Dear colleague,

To decide which way a mask edge should move, we need the derivative of an imaging cost with respect to the position of that edge. I derive it here from the gradient with respect to mask transmission, turn it into an evolution equation for a level-set function, and apply it to an opaque KrF line on a clear field.

\paragraph{Premises.}
The mask is thin and has two real transmissions. It has the value $t_{\rm in}$ in a bounded region $\Omega$ and $t_{\rm out}$ outside it. The boundary $\partial\Omega$ consists of finitely many smooth closed curves, and $\mathbf n$ is its unit normal pointing out of $\Omega$. With $\chi_\Omega=1$ in $\Omega$ and $0$ elsewhere,
\begin{equation}
t(\mathbf y)=t_{\rm out}+\Delta\,\chi_\Omega(\mathbf y),\qquad \Delta=t_{\rm in}-t_{\rm out}.
\end{equation}
Mask coordinates are multiplied by the magnification, so that mask and image share one length scale. Imaging is scalar. The source is a finite set of mutually incoherent points $s$ with weights $w_s\ge 0$ and spatial frequencies $\mathbf f_s$. The pupil function $P(\mathbf f)$ is bounded and vanishes for $|\mathbf f|>\mathrm{NA}/\lambda$; aberrations and defocus may enter through its phase.

A plane wave from point $s$ shifts the mask spectrum by $\mathbf f_s$. Shifting the frequency variable back leaves a phase factor $e^{2\pi i\mathbf f_s\cdot\mathbf x}$ on the image field, which drops out of the intensity. Without that factor the field is
\begin{equation}
E_s(\mathbf x)=t_{\rm out}P(\mathbf f_s)+\Delta\int_\Omega h_s(\mathbf x-\mathbf y)\,d^2y,
\end{equation}
\begin{equation}
h_s(\mathbf x)=\int P(\mathbf f+\mathbf f_s)\,e^{2\pi i\mathbf f\cdot\mathbf x}\,d^2f .
\end{equation}
The first term of $E_s$ is the response to a uniform mask. Since the frequency integral runs over a bounded disc, $h_s$ is smooth, and $h_s$ and its derivatives are bounded. Let $M$ be a bound on all $|h_s|$. Because $\Omega$ has finite area, $E_s$ is bounded too.

The intensity and the cost are
\begin{equation}
I=\sum_s w_s|E_s|^2,\qquad F=\frac12\int (I-I_{\rm d})^2\,d\mu(\mathbf x),
\end{equation}
where $I_{\rm d}$ is a bounded desired intensity and $\mu$ is a non-negative weight of finite total mass. The weight may be spread over an area or concentrated at chosen points.

\paragraph{Step 1: the gradient with respect to transmission.}
Change the mask by a real function $\delta t$ that is integrable, and write $\|\delta t\|=\int|\delta t|\,d^2y$. The field changes by
\begin{equation}
e_s(\mathbf x)=\int h_s(\mathbf x-\mathbf y)\,\delta t(\mathbf y)\,d^2y,\qquad |e_s|\le M\|\delta t\| .
\end{equation}
Expanding $|E_s+e_s|^2$ gives
\begin{equation}
\delta I=2\,\mathrm{Re}\sum_s w_sE_s^*e_s+\sum_s w_s|e_s|^2 ,
\end{equation}
and expanding the square in the cost gives
\begin{equation}
\delta F=\int (I-I_{\rm d})\,\delta I\,d\mu+\frac12\int(\delta I)^2\,d\mu .
\end{equation}
Insert the part of $\delta I$ that is linear in $e_s$ into the first integral, and exchange the order of integration. The exchange is allowed because the integrand is absolutely integrable. The result is
\begin{equation}
\delta F=\int g(\mathbf y)\,\delta t(\mathbf y)\,d^2y+\mathcal R,
\end{equation}
\begin{equation}
g(\mathbf y)=2\,\mathrm{Re}\sum_s w_s\int (I-I_{\rm d})(\mathbf x)\,E_s^*(\mathbf x)\,h_s(\mathbf x-\mathbf y)\,d\mu(\mathbf x).
\end{equation}
The remainder $\mathcal R$ collects the terms with at least two factors $e_s$. For $\|\delta t\|\le 1$ all the other factors are bounded, so $|\mathcal R|\le C\|\delta t\|^2$ with a constant $C$.

This bound matters for an edge. When an edge moves, the transmission in the swept strip jumps by the full amount $\pm\Delta$, however short the move. The change is small in area, not in height, and the bound on $\mathcal R$ needs just the small area.

The function $g$ is a gradient density. If $t$ is represented by pixel values $t_j$, the linear term gives
\begin{equation}
\frac{\partial F}{\partial t_j}=\int_{{\rm pixel}\;j}g\,d^2y .
\end{equation}
Dividing a pixel derivative by the pixel area therefore gives the mean of $g$ over that pixel.

\paragraph{Step 2: moving the edge.}
Let a smooth family of maps $\mathbf X_\tau$ carry $\Omega$ into $\Omega_\tau$, with $\mathbf X_0(\mathbf y)=\mathbf y$ and initial velocity $\mathbf V=\partial_\tau\mathbf X_\tau|_{\tau=0}$. Its outward normal component on the edge is $v_n=\mathbf V\cdot\mathbf n$. The mask change is
\begin{equation}
\delta t=\Delta\,(\chi_{\Omega_\tau}-\chi_\Omega).
\end{equation}
It is nonzero within a strip along $\partial\Omega$ whose width is at most a constant times $|\tau|$. Since the boundary is smooth and has finite length, $\|\delta t\|=O(\tau)$ and hence $\mathcal R=O(\tau^2)$. The remainder does not contribute to the first derivative.

For the linear term we need the derivative of the integral of the fixed function $g$ over the moving region. Changing variables back to $\Omega$,
\begin{equation}
\int_{\Omega_\tau}g\,d^2y=\int_\Omega g(\mathbf X_\tau(\mathbf y))\,\det(\nabla\mathbf X_\tau)\,d^2y .
\end{equation}
The determinant is positive for small $\tau$, and its derivative at $\tau=0$ is $\nabla\cdot\mathbf V$. The function $g$ inherits bounded derivatives from $h_s$, so we may differentiate under the integral:
\begin{equation}
\frac{d}{d\tau}\int_{\Omega_\tau}g\,d^2y\bigg|_0=\int_\Omega(\mathbf V\cdot\nabla g+g\,\nabla\cdot\mathbf V)\,d^2y
=\int_\Omega\nabla\cdot(g\mathbf V)\,d^2y .
\end{equation}
The divergence theorem converts this into a boundary integral. With arc length $\ell$, the shape derivative is
\begin{equation}
\boxed{\;\frac{dF}{d\tau}\bigg|_0=\oint_{\partial\Omega}g\,(t_{\rm in}-t_{\rm out})\,v_n\,d\ell\;}
\end{equation}
The tangential part of $\mathbf V$ has disappeared: to first order, sliding points along the edge does not change the mask.

\paragraph{Step 3: the descent velocity.}
The word ``steepest'' requires a measure of the size of an edge motion. I take the squared norm $\oint v_n^2\,d\ell$. The Cauchy--Schwarz inequality gives
\begin{equation}
\oint g\Delta\,v_n\,d\ell\ \ge\ -\left(\oint g^2\Delta^2\,d\ell\right)^{1/2}\left(\oint v_n^2\,d\ell\right)^{1/2}.
\end{equation}
If $g\Delta$ is not identically zero on the edge, equality at a fixed nonzero norm requires $v_n$ to be a negative multiple of $g\Delta$. A positive constant factor merely rescales the evolution parameter $\tau$, so we may choose
\begin{equation}
\boxed{\;v_n=-g\,(t_{\rm in}-t_{\rm out})\;},\qquad \frac{dF}{d\tau}=-\oint g^2\Delta^2\,d\ell\le 0 .
\end{equation}
Here $\tau$ is a descent parameter, not physical time. Its unit is fixed by requiring that $v_n$ be a length per unit of $\tau$.

\paragraph{Step 4: the level-set equation.}
Describe the region by a smooth function $\phi(\mathbf y,\tau)$ that is positive inside $\Omega$, negative outside and zero on the edge, with $\nabla\phi\ne0$ there. Since $\phi$ increases towards the inside,
\begin{equation}
\mathbf n=-\frac{\nabla\phi}{|\nabla\phi|}.
\end{equation}
A point $\mathbf y(\tau)$ that travels with the edge satisfies $\phi(\mathbf y(\tau),\tau)=0$. Differentiating this condition,
\begin{equation}
0=\phi_\tau+\nabla\phi\cdot\dot{\mathbf y}=\phi_\tau-|\nabla\phi|\,\mathbf n\cdot\dot{\mathbf y}=\phi_\tau-|\nabla\phi|\,v_n .
\end{equation}
Thus an outward motion raises $\phi$ at the edge. Inserting the descent velocity,
\begin{equation}
\boxed{\;\phi_\tau=-g\,(t_{\rm in}-t_{\rm out})\,|\nabla\phi|\qquad(\phi>0\ \text{inside})\;}
\end{equation}
The derivation fixes this equation on the zero contour. Using the same formula in a neighbourhood of the contour is one admissible extension, because it leaves the velocity on the contour unchanged. If $\phi$ were chosen negative inside, replacing $\phi$ by $-\phi$ would reverse the sign on the right.

The signs can be read directly for an opaque feature on a clear field. There $t_{\rm in}=0$, $t_{\rm out}=1$ and $\Delta=-1$, so
\begin{equation}
v_n=g,\qquad \phi_\tau=g\,|\nabla\phi| .
\end{equation}
Where $g>0$, extra transmission would raise the cost, and the opaque region expands. Where $g<0$, extra transmission would lower the cost, and the opaque region retreats.

\paragraph{Reduction to a long line.}
Consider an opaque line occupying $-a<x<a$ and uniform along its length. Let the illumination be a single on-axis source point of unit weight, and let the pupil be aberration-free, with $P=1$ inside its disc. A mask that does not vary along the line has no spatial frequencies in that direction, so the pupil acts as a frequency band in $x$. With $k=2\pi\,\mathrm{NA}/\lambda$, the kernel is
\begin{equation}
h(x)=\int_{-\mathrm{NA}/\lambda}^{\mathrm{NA}/\lambda}e^{2\pi ifx}\,df=\frac{\sin kx}{\pi x},\qquad h(0)=\frac{k}{\pi}.
\end{equation}
The preceding steps carry over to the bounded section $[-a,a]$, with length in place of area and a sum over the two edges in place of the contour integral.

Let the target edges lie at $x=\pm b$. I ask that the intensity there equal a threshold $I_{\rm th}$, measured in units of the clear-field intensity. The weight $\mu$ consists of a unit mass at each target edge, and the cost is dimensionless. The image is symmetric, so
\begin{equation}
F=\frac12\sum_{\pm}\left[I(\pm b)-I_{\rm th}\right]^2=r^2,\qquad r=I(b)-I_{\rm th}.
\end{equation}
Integrating the kernel over the opaque section, with $\mathrm{Si}(z)=\int_0^z(\sin u/u)\,du$, gives the real field
\begin{equation}
E(b)=1-\frac1\pi\left\{\mathrm{Si}[k(b+a)]-\mathrm{Si}[k(b-a)]\right\},\qquad I(b)=E(b)^2 .
\end{equation}
The general formula for $g$, evaluated at either mask edge, becomes
\begin{equation}
g(a)=2\,r\,E(b)\,\left[h(b-a)+h(b+a)\right].
\end{equation}
If both edges move outward at unit speed, the shape derivative is
\begin{equation}
\frac{dF}{da}=2\,g(a)\,\Delta=-2g(a).
\end{equation}
Direct differentiation confirms it: $dE(b)/da=-[h(b-a)+h(b+a)]$, and $dF/da=4rE(b)\,dE(b)/da$.

\paragraph{Numerical illustration.}
Take a KrF wavelength of 248 nm, a numerical aperture of 0.7 and a target line width $2b$ of 150 nm. The threshold is an assumed model parameter, $I_{\rm th}$ = 0.3. Start with the mask line drawn at the target width, $a=b$.

The field at the target edge is 0.423, and the intensity is 0.179. This lies below the threshold, so $r$ = −0.121 and the initial cost is 0.0146. The gradient at each mask edge is
\begin{equation}
g(b)=2\,r\,E(b)\left[\frac{k}{\pi}+\frac{\sin(2kb)}{2\pi b}\right],
\end{equation}
which evaluates to −6.78 × 10⁻⁴ per nm. Since $v_n=g$ is negative, both edges must move inward: the opaque line has to become narrower, admitting more light at the target edges.

Now move each edge inward by $d$ = 2 nm. With the velocity held at its initial value, this takes a descent parameter $\tau=d/|g|$ of 2950 nm$^2$. The shape derivative predicts a cost change
\begin{equation}
\delta F=2\,g\,(-1)\,(-d)=2gd,
\end{equation}
or −0.00271. Recomputing the image at the new width gives a change of −0.00264, and the cost falls to 0.0119. The difference between the two changes comes from terms of second and higher order in $d$.

The end point of the continuous descent also follows. Here $2kb$ = 2.66, which is smaller than $\pi$. For $0<a\le b$, both kernel values in $g(a)$ are therefore positive, and $E(b)$ decreases as $a$ grows. Its smallest value on this interval is the positive starting value at $a=b$. Consequently $I(b)$ also decreases with $a$, from 1 in the limit $a\to0$ to its starting value, and it crosses the threshold once, at some $a=a_*$.

For $a_*<a\le b$ we have $r<0$ and hence $v_n<0$, while $v_n=0$ at $a_*$. The edge therefore moves inward monotonically and approaches $a_*$, where $F=0$. Solving $I(b)=I_{\rm th}$ gives a final mask line width $2a_*$ of 114 nm. In this coherent thin-mask model, each edge has then moved inward by 17.9 nm, and the intensity at the target edges equals the threshold.

Narrowing the mask line lifts the intensity at the target edges $x=\pm b$ from below the threshold exactly onto it, and the dark image of the line becomes narrower and less deep. The curves show the intensity $I(x)$ across the line for the starting mask, $a=b$, and for the final mask, $a=a_*$, with the wavelength fixed at 248 nm, the numerical aperture at 0.7 and the target width $2b$ at 150 nm.

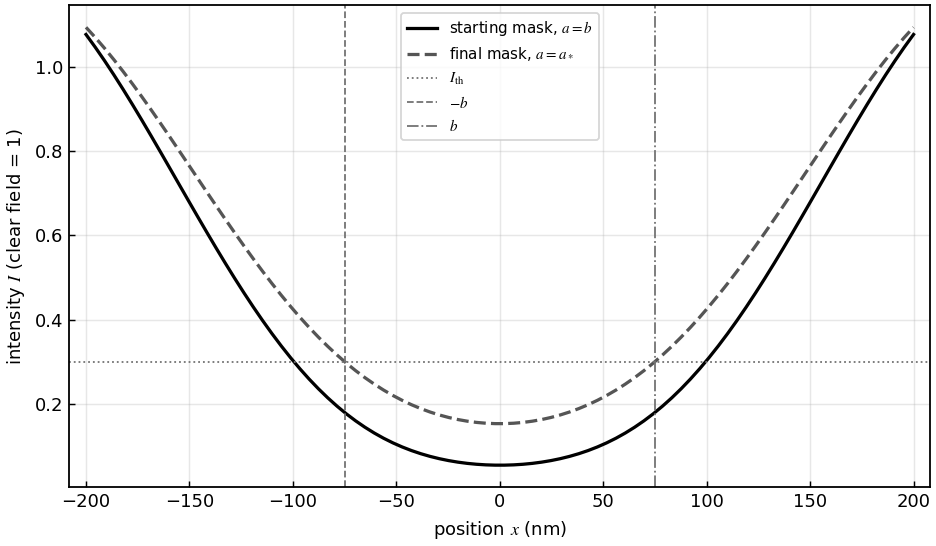

